DIFFRACTION ELASTIC CONSTANTS OF A CUBIC POLYCRYSTAL
Problems with solutions

Conventions for all problems

Tensile stress and extension are positive. Strains are small and the response is linear elastic. The unit vector q points along the scattering vector, which is the normal of the reflecting planes hkl. The unit vector n is the normal of the film, or the load axis of the cell, and ψ is the angle between q and n. A reflection measures ε = (d − d0)/d0, where d is the mean plane spacing of the diffracting grains and d0 the stress-free spacing. Compliances refer to the cube axes, with 2ε12 = S44 σ12 for shear. Two abbreviations are used:

σq = q·σ·q (normal stress along q)
tr σ = σ11 + σ22 + σ33

The grain orientations are uniformly distributed (no texture). The diffraction elastic constants S1 and S2/2 are defined by

ε(q) = S1 tr σ + (S2/2) σq,

where σ is the macroscopic stress.

PROBLEM 1. Strain of one grain (4 marks)

A cubic grain carries the stress σ. Find its strain along q, where q1, q2, q3 are the components of q on the cube axes.

Solution

Hooke's law on the cube axes reads

ε11 = S11 σ11 + S12 (σ22 + σ33),  ε12 = (S44/2) σ12,

and the other components follow by exchanging axes. Define

S0 = S11 − S12 − S44/2.

The normal strain then becomes

ε11 = S12 tr σ + (S44/2) σ11 + S0 σ11.

The shear strain has the middle term alone. Multiplying each strain component εij by qi qj and summing, with q1² + q2² + q3² = 1, gives

ε(q) = S12 tr σ + (S44/2) σq + S0 (q1² σ11 + q2² σ22 + q3² σ33).

The last term carries the anisotropy. It vanishes for S0 = 0.

PROBLEM 2. The Reuss limit (7 marks)

In the Reuss limit every grain carries the macroscopic stress. Average the result of Problem 1 over the grains that contribute to reflection hkl, and read off S1 and S2/2.

Solution

Step 1: the stress seen by the grains. The diffracting grains share the plane normal q and differ by a rotation β about q. Seen from the cube axes of a grain, this rotation turns the stress about q. Choose temporary axes 1' and 2' perpendicular to q. A turn by β changes the first normal component into

cos²β σ1'1' − 2 sin β cos β σ1'2' + sin²β σ2'2'.

Its mean over a full turn is (σ1'1' + σ2'2')/2, and the second normal component has the same mean. The shear components average to zero. The mean stress is therefore a along q and b in each direction perpendicular to q, with

a = σq,  b = (tr σ − σq)/2.

Step 2: back to the cube axes. The mean normal component on cube axis i is a qi² + b (1 − qi²). Define

Γ = q1²q2² + q2²q3² + q3²q1² = (h²k² + k²l² + l²h²)/(h² + k² + l²)².

Squaring q1² + q2² + q3² = 1 gives q1⁴ + q2⁴ + q3⁴ = 1 − 2Γ. The anisotropic sum of Problem 1 then has the mean

a (1 − 2Γ) + 2bΓ = (1 − 3Γ) σq + Γ tr σ.

Step 3: collect terms. The coefficient of tr σ is S12 + S0 Γ. The coefficient of σq is S44/2 + S0 (1 − 3Γ). Since S44/2 + S0 = S11 − S12, the Reuss constants are

S1 = S12 + S0 Γ
S2/2 = S11 − S12 − 3 S0 Γ.

Permutations and sign changes of h, k, l leave Γ unchanged, so all equivalent planes of a reflection share these constants.

PROBLEM 3. Equibiaxial stress (5 marks)

(a) A layer carries the stress σ in every direction of its plane and none along n. Find ε(ψ).
(b) Show that 3S1 + S2/2 does not depend on hkl in the Reuss limit.
(c) Between which values can the Reuss S2/2 lie?

Solution

(a) The trace is 2σ. The normal stress along q is σ [1 − (q·n)²] = σ sin²ψ. Inserting both into the definition gives

ε(ψ) = σ [2S1 + (S2/2) sin²ψ].

A plot of ε against sin²ψ is a straight line with slope σ S2/2. If −2S1/(S2/2) lies between 0 and 1, the strain vanishes for any σ at the tilt

sin²ψ0 = −2S1/(S2/2).

(b) The terms in Γ cancel:

3S1 + S2/2 = 3S12 + S11 − S12 = S11 + 2S12 = 1/(3B).

The last step uses hydrostatic stress σ, for which each normal strain is (S11 + 2S12) σ and the volume strain is three times as large. B is the bulk modulus.

(c) The sum q1⁴ + q2⁴ + q3⁴ lies between 1/3 and 1, so Γ lies between 0 (planes h00) and 1/3 (planes hhh). S2/2 is linear in Γ, so it lies between its two end values:

h00: S2/2 = S11 − S12
hhh: S2/2 = S44/2.

PROBLEM 4. The Voigt limit (6 marks)

In the Voigt limit every grain has the macroscopic strain. Find S1 and S2/2 from the stiffnesses C11, C12, C44.

Solution

All grains have the same strain, so every reflection at a given q reads the same ε. The constants cannot depend on hkl.

The macroscopic stress is the mean of the grain stresses, so the effective stiffness is the orientation average of the grain stiffness. This average is isotropic, with moduli B and G_V. Two sums over the stiffness tensor keep their values under rotation and hence under averaging:

Σ C_iikk: cubic 3C11 + 6C12, isotropic 9B
Σ C_ikik: cubic 3C11 + 6C44, isotropic 3B + 10G_V

The first line gives B = (C11 + 2C12)/3. Inserting this into the second gives 10G_V = 2C11 − 2C12 + 6C44, or

G_V = (C11 − C12 + 3C44)/5.

For an isotropic body the strain along q is

ε(q) = (σq − tr σ/3)/(2G_V) + tr σ/(9B).

Comparison with the definition gives

S2/2 = 1/(2G_V),  S1 = 1/(9B) − 1/(6G_V).

These constants also satisfy 3S1 + S2/2 = 1/(3B).

PROBLEM 5. Return to the bulk Reuss modulus (4 marks)

Average the Reuss constants over all grains, whether or not they diffract, and find the shear modulus G_R of the aggregate.

Solution

For the whole aggregate every crystal direction is equally likely to lie along q. A component of a random unit vector is uniformly distributed between −1 and 1, so the mean of qi⁴ is 1/5. The three components together give 3/5 = 1 − 2⟨Γ⟩, hence

⟨Γ⟩ = 1/5.

S1 and S2/2 are linear in Γ, so their bulk averages follow by setting Γ = 1/5. In an isotropic body the coefficient of σq is 1/(2G), which gives

1/(2G_R) = S11 − S12 − (3/5) S0 = [4(S11 − S12) + 3S44]/10.

This is the Reuss shear modulus of the bulk. A reflection with Γ = 1/5 would have the same S2/2.

PROBLEM 6. A gold contact film (8 marks)

The compiled room-temperature stiffnesses of gold (listed by D. N. Blaschke) are C11 = 192.44 GPa, C12 = 162.98 GPa and C44 = 42 GPa.

(a) Find the compliances.
(b) Tabulate the diffraction elastic constants in both limits.
(c) A gold contact film without texture on a wafer carries an equibiaxial stress. For the exercise, the plot of ε against sin²ψ for reflection 311 has the slope 0.002. Find the stress in each limit, and the tilt of zero strain.

Solution

(a) An equal strain e along all three cube axes needs the stress (C11 + 2C12) e. The strains e and −e along two cube axes need the stresses ±(C11 − C12) e. Therefore

S11 + 2S12 = 1/(C11 + 2C12)
S11 − S12 = 1/(C11 − C12)
S44 = 1/C44.

Solving the first two lines gives

S11 = 23.3 TPa⁻¹
S12 = −10.7 TPa⁻¹
S44 = 23.8 TPa⁻¹
S0 = 22.0 TPa⁻¹.

(b) All constants below are in TPa⁻¹.

Reuss 200: Γ = 0, S1 = −10.7, S2/2 = 33.9
Reuss 311: Γ = 19/121, S1 = −7.21, S2/2 = 23.6
Reuss 220: Γ = 1/4, S1 = −5.16, S2/2 = 17.4
Reuss 111: Γ = 1/3, S1 = −3.33, S2/2 = 11.9
Voigt, every hkl: S1 = −4.72, S2/2 = 16.1

The shear moduli are G_V = 31.1 GPa and G_R = 24.1 GPa. Since S0 is positive, S2/2 falls from 200 to 111 in the Reuss limit. The ratio of these two values is 2C44/(C11 − C12) = 2.85.

(c) The slope is σ S2/2, so σ = slope/(S2/2):

Reuss: σ = 84.9 MPa
Voigt: σ = 124 MPa

Both values are positive, so the film is in tension. The same slope gives a larger stress in the Voigt limit, because S2/2 for 311 is smaller there. The tilt of zero strain follows from Problem 3(a):

Reuss: ψ0 = 51.5°
Voigt: ψ0 = 50.0°

PROBLEM 7. A gold pressure marker under uniaxial stress (10 marks)

A gold marker without texture sits in a diamond anvil cell. The compressive stress is p_a along the load axis n and p_r in every direction perpendicular to it. The difference t = p_a − p_r is the uniaxial stress component, and P = (p_a + 2p_r)/3 is the mean pressure. The stiffnesses of Problem 6 are assumed to hold unchanged under this load. Each reflection is converted to an apparent pressure P_hkl = −3Bε, as if the load were hydrostatic.

(a) Express P_hkl − P through t, S2/2 and ψ.
(b) For the exercise, the apparent pressures are P_111 = 0.9 GPa and P_200 = 0.6 GPa, both measured with q perpendicular to the load axis. Find t and P in the Reuss limit.
(c) What would the two reflections read in the Voigt limit?

Solution

(a) The stress is −p_a along n and −p_r across it. It is the sum of a hydrostatic stress −p_a and an equibiaxial stress −p_r + p_a = t perpendicular to n. The hydrostatic part gives the strain −p_a/(3B), and Problem 3(a) gives the rest:

ε(ψ) = −p_a/(3B) + t [2S1 + (S2/2) sin²ψ].

Multiplication by −3B gives

P_hkl = p_a − 3Bt [2S1 + (S2/2) sin²ψ].

From 3S1 + S2/2 = 1/(3B) follows 6B S1 = 2/3 − 2B (S2/2). The definitions of t and P give p_a = P + 2t/3. Inserting both,

P_hkl − P = t B (S2/2) (2 − 3 sin²ψ).

This holds in both limits, each with its own S2/2. The difference vanishes at sin²ψ = 2/3, that is at ψ = 54.7°. At this angle every reflection reads the mean pressure.

(b) For q perpendicular to the load axis, sin²ψ = 1 and

P_hkl = P − t B (S2/2).

The Reuss constants of 200 and 111 differ by 3S0 (1/3 − 0) = S0. Subtracting the two readings removes P:

t = (P_111 − P_200)/(B S0).

With B = 173 GPa this gives t = 0.0788 GPa. The load axis carries the larger compression, since t is positive. The mean pressure follows from either reading:

P = P_200 + t B (S11 − S12) = 1.06 GPa
P = P_111 + t B S44/2 = 1.06 GPa

Both apparent pressures lie below P. The reading of 200 is too low by 0.462 GPa and that of 111 by 0.162 GPa.

The plot below shows the apparent pressures of 200 and 111 in the Reuss limit against ψ, with t = 0.0788 GPa and P = 1.06 GPa held fixed. Both reflections read too high near the load axis and too low perpendicular to it, and the error of 200 is the larger one. The curves cross at ψ = 54.7°, where both read P.

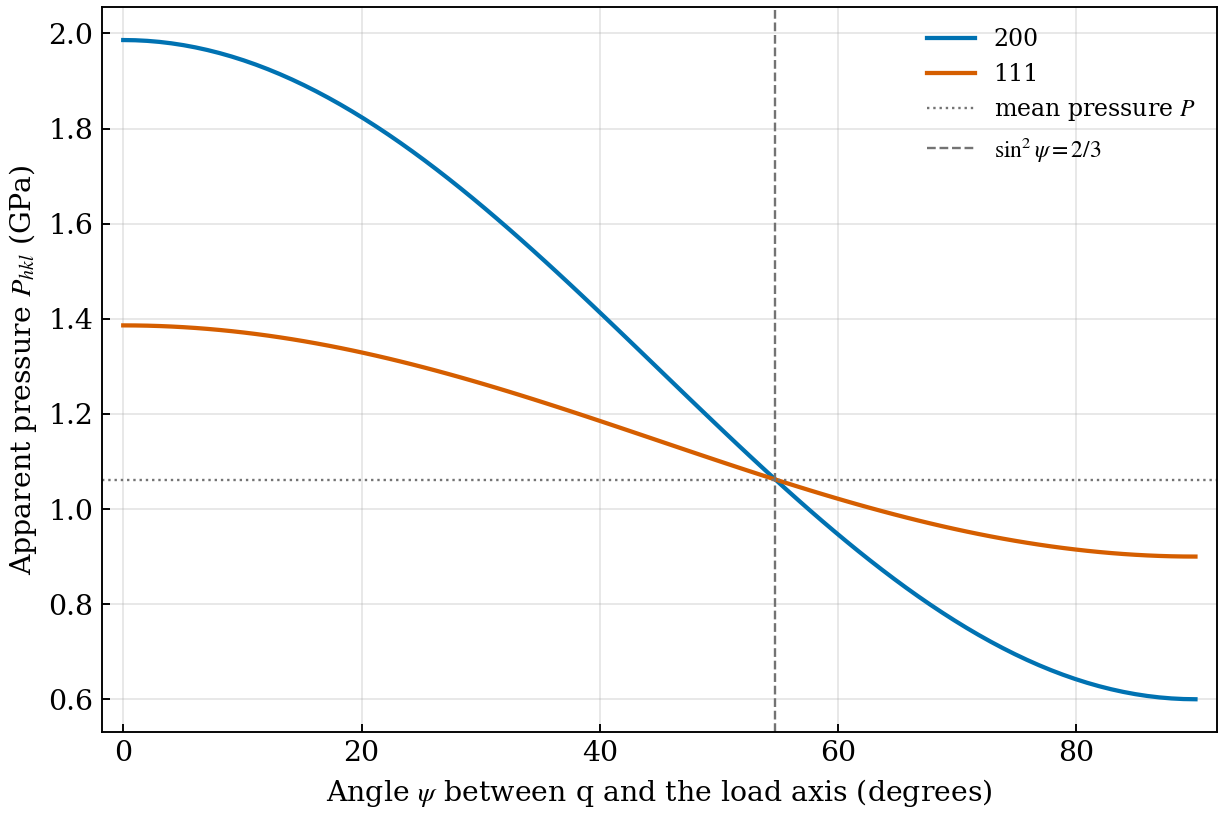

(c) In the Voigt limit S2/2 = 1/(2G_V) for both reflections, so at equal ψ they would read the same pressure for any t. The two readings in (b) differ, so the Voigt limit cannot describe this marker under the stated premises.